# Appendix: Ray optics of pyramidal textures

**Model and conventions.** A regular array of equal, upright, square-based pyramids covers the front of an absorber of refractive index $n$. The pyramids touch at their bases and have aligned edges, and their facets are inclined by $\theta$ to the horizontal. The medium above them has index $n_0<n$. Facets are smooth, uncoated and large enough for ray optics, and intensities add without interference. Absorption is weak enough for $n$ to be taken as real at the interfaces. The light is unpolarised, uniform and travels vertically downward before it meets the texture. Angles of incidence are measured from the facet normal, and formulas use radians. "Reflectance" counts light turned back at the front surfaces; light that has entered the absorber and comes out again is not included.

## Problem 1. Angles of successive hits

A ray strikes one facet, then the facing one, then possibly the first one again. Find the angles of incidence and the directions after each reflection.

**Solution.** Let $x$ point from the first facet to the facing one and $z$ point up. The incoming direction is $\mathbf d=(0,-1)$. The outward normals are

$$\mathbf m_1=(\sin\theta,\cos\theta),\qquad \mathbf m_2=(-\sin\theta,\cos\theta).$$

Neither normal has a component along the third axis, so the ray stays in the $xz$ plane. The first angle of incidence is $\phi_1=\theta$, because $-\mathbf d\cdot\mathbf m_1=\cos\theta$. Reflection replaces $\mathbf d$ by $\mathbf d-2(\mathbf d\cdot\mathbf m_1)\mathbf m_1$, which gives

$$\mathbf r_1=(\sin2\theta,\cos2\theta).$$

At the facing facet $-\mathbf r_1\cdot\mathbf m_2=-\cos3\theta=\cos(\pi-3\theta)$. Hence

$$\phi_2=|\pi-3\theta|.$$

The same rule applied twice more gives

$$\mathbf r_2=(\sin4\theta,-\cos4\theta),\qquad \mathbf r_3=(\sin6\theta,\cos6\theta).$$

At a third hit $-\mathbf r_2\cdot\mathbf m_1=\cos5\theta$, so for $3\pi/10<\theta\le\pi/3$ the angle is $\phi_3=2\pi-5\theta$.

## Problem 2. How many hits does a ray make?

Find the facet angles for which every ray hits at least twice. For $\pi/4\le\theta\le\pi/3$, find the share of rays that hit three times.

**Solution.** *Reduction to a groove.* Let each pyramid have half-base $a$, and measure $x$ and $y$ from its centre. Its height profile is $[a-\max(|x|,|y|)]\tan\theta$. In a plane of constant $y$, the facet facing $+x$ and the facing facet of the next pyramid form a V-groove. Its half-width is $w=a-|y|$, and both rims have height $w\tan\theta$. No part of the surface in this plane is higher than the rims, so a rising ray that clears the rim escapes.

*Second hit.* Put the origin at the groove bottom. Let the first hit lie at horizontal distance $u$ on the left wall and the second at distance $v$ on the right wall. The path runs along $\mathbf r_1$, so

$$(v-u)\tan\theta\,\sin2\theta=(v+u)\cos2\theta .$$

Multiplying by $\cos\theta$ and collecting terms gives

$$\frac vu=\frac{\cos\theta}{-\cos3\theta}=\frac1{4\sin^2\theta-1}.$$

A positive solution requires $\theta>\pi/6$, and the hit is on the wall if $v\le w$. Since $u$ takes all values between 0 and $w$, every ray hits twice if $v\le u$. This means $4\sin^2\theta\ge2$, or

$$\theta\ge\pi/4 .$$

For $\pi/6<\theta<\pi/4$ the share of rays with a second hit is $4\sin^2\theta-1$.

*Third hit.* Let it lie at distance $y_3$ on the left wall. Following $\mathbf r_2$ from the second hit gives

$$(y_3-v)\tan\theta\,\sin4\theta=(y_3+v)\cos4\theta ,$$

and therefore

$$\frac{y_3}{v}=\frac{-\cos3\theta}{\cos5\theta},\qquad \frac{y_3}{u}=\frac{\cos\theta}{\cos5\theta}.$$

For $\pi/4\le\theta\le\pi/3$ a positive $y_3$ requires $\cos5\theta>0$, which means $\theta>3\pi/10$. The third hit occurs if $y_3<w$. Under uniform light $u$ is evenly distributed over the groove wall, so the share of rays hit three times is

$$f=\frac{\cos5\theta}{\cos\theta}=16\cos^4\theta-20\cos^2\theta+5\qquad(3\pi/10<\theta\le\pi/3),$$

and $f=0$ for $\pi/4\le\theta\le3\pi/10$. The share does not depend on $w$, so it holds for the whole facet. After a third hit the ray follows $\mathbf r_3$. This direction is vertical or leans toward the left wall more steeply than the wall rises, so there is no fourth hit.

## Problem 3. Reflectance of the texture

Express the reflectance for $\pi/4\le\theta\le\pi/3$ through the Fresnel reflectances of a single facet.

**Solution.** For light passing from index $a$ to index $b$ at incidence $\phi$, let $a\sin\phi=b\sin\phi'$. The Fresnel reflectances are

$$R_s(\phi;a,b)=\left(\frac{a\cos\phi-b\cos\phi'}{a\cos\phi+b\cos\phi'}\right)^2,\qquad
R_p(\phi;a,b)=\left(\frac{b\cos\phi-a\cos\phi'}{b\cos\phi+a\cos\phi'}\right)^2 .$$

All hits of a ray share one plane of incidence, so $s$ light stays $s$ and $p$ light stays $p$. The reflectances must be multiplied within each polarisation before averaging. Write $R_{jk}=R_j(\phi_k;n_0,n)$ for polarisation $j$ at hit $k$. A share $1-f$ of the rays carries away $R_{j1}R_{j2}$, and a share $f$ carries away $R_{j1}R_{j2}R_{j3}$. Hence

$$R=\frac12\sum_{j=s,p}R_{j1}R_{j2}\,\bigl[1-f(1-R_{j3})\bigr].$$

For $f=0$ this is the two-hit product

$$R_{12}=\tfrac12\,(R_{s1}R_{s2}+R_{p1}R_{p2}),$$

and for $f>0$ the product is an upper bound, because $R_{j3}\le1$. Multiplying polarisation averages instead would give a different value:

$$R_{12}-\frac{(R_{s1}+R_{p1})(R_{s2}+R_{p2})}{4}=\frac{(R_{s1}-R_{p1})(R_{s2}-R_{p2})}{4}.$$

## Problem 4. Path length on the first pass

Light enters the absorber at its first hit and crosses a horizontal slab of thickness $W$ below the pyramids. By what factor does its path exceed $W$?

**Solution.** Snell's law at the facet gives the refraction angle

$$\phi_1'=\arcsin\!\left(\frac{n_0\sin\theta}{n}\right).$$

The inward facet normal is inclined by $\theta$ to the downward vertical. The refracted ray lies between this normal and the vertical incoming direction, at an angle $\phi_1'$ from the normal. Its inclination to the vertical is therefore $\theta-\phi_1'$, and the path factor is

$$G=\frac1{\cos(\theta-\phi_1')} .$$

The ratio $n_0/n$ enters, not $1/n$ alone. Raising $n_0$ toward $n$ increases $\phi_1'$, turns the ray closer to the vertical and lowers $G$.

## Problem 5. Pyramids under glass and encapsulant

Glass and encapsulant both have index $n_0=$ 1.5, do not absorb, and have a flat outer face in air of index 1. The model absorber is a cubic crystal with a (001) wafer plane, {111} facets and an assumed index $n=$ 3.5. Find the texture reflectance, the path factor and bounds on the reflectance of the whole stack.

**Solution.** *Geometry.* The angle between (111) and (001) in a cubic crystal satisfies $\cos\theta=1/\sqrt3$, so $\theta=$ 54.7°. This lies between $3\pi/10$ and $\pi/3$. Every ray hits at least twice, and with $\cos^2\theta=1/3$ the share with a third hit is

$$f=\frac{16}{9}-\frac{20}{3}+5=\frac19 .$$

*Facet reflectances.* The results of Problems 1 and 3 give:

| Hit | Incidence (°) | $R_s$ (%) | $R_p$ (%) |
|---|---|---|---|
| 1 | 54.7 | 33.9 | 3.23 |
| 2 | 15.8 | 17.1 | 14.9 |
| 3 | 86.3 | 88.5 | 51.2 |

*Texture.* The two-hit product is $R_{12}=$ 3.13 %. Including third hits lowers it to $R=$ 3.08 %. A flat surface between the same two media reflects $[(n-n_0)/(n+n_0)]^2=$ 16.0 %, so the texture cuts the reflectance of this interface to less than one fifth.

The plot below shows $R_{12}$ and $R$ against the facet angle, with $n_0=$ 1.5 and $n=$ 3.5 held fixed. The two curves coincide up to $\theta=3\pi/10$, or 54°, where third hits set in. The {111} facets lie just beyond this angle, so the two-hit product is still close there, but toward $\theta=\pi/3$ third hits bring $R$ far below it.

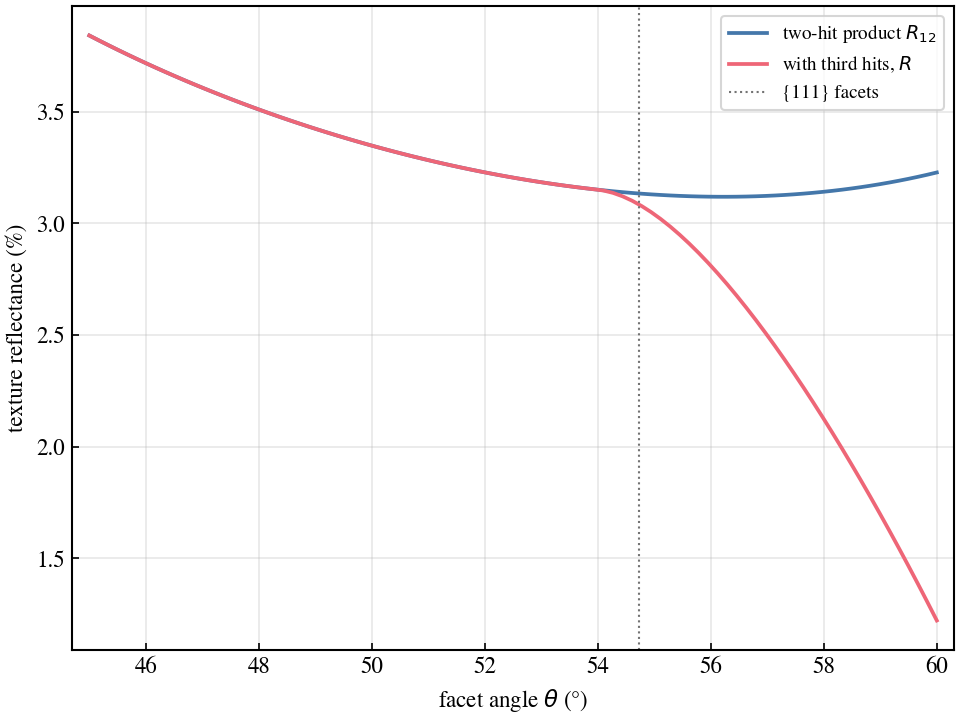

*Path.* The refraction angle at the first hit is 20.5°, and the ray runs at 34.3° to the vertical. The path factor is

$G=$ 1.21.

With air directly on the same facets, $n_0=1$ would give 1.33. The encapsulant thus shortens the oblique first pass. The factor applies to the share $1-(R_{s1}+R_{p1})/2=$ 81.4 % of the light reaching the texture, which enters at the first hit.

*Outer face.* At normal incidence the glass reflects

$$R_g=\left(\frac{n_0-1}{n_0+1}\right)^2,$$

which is 4.00 %. Rays leaving the texture after two hits are inclined by $\alpha=4\theta-\pi=$ 38.9° to the vertical. The critical angle at the glass–air face is $\arcsin(1/n_0)=$ 41.8°, which is larger, so these rays are not totally reflected. Part of their light leaves at once, and the rest returns to the texture.

If all light reflected by the texture eventually left the stack, the total would be $R_g+(1-R_g)R$. This is an upper bound, because returned light can still enter the absorber. Counting, besides $R_g$, just the two-hit light that leaves at its first arrival at the outer face gives a lower bound. The stack reflectance $R_{\rm tot}$ therefore satisfies

$$R_g+(1-R_g)\,\frac{1-f}{2}\sum_{j=s,p}R_{j1}R_{j2}\,[1-R_j(\alpha;n_0,1)]\;\le\;R_{\rm tot}\;\le\;R_g+(1-R_g)R .$$

For the model stack, $R_{\rm tot}$ lies between 5.90 % and 6.96 %.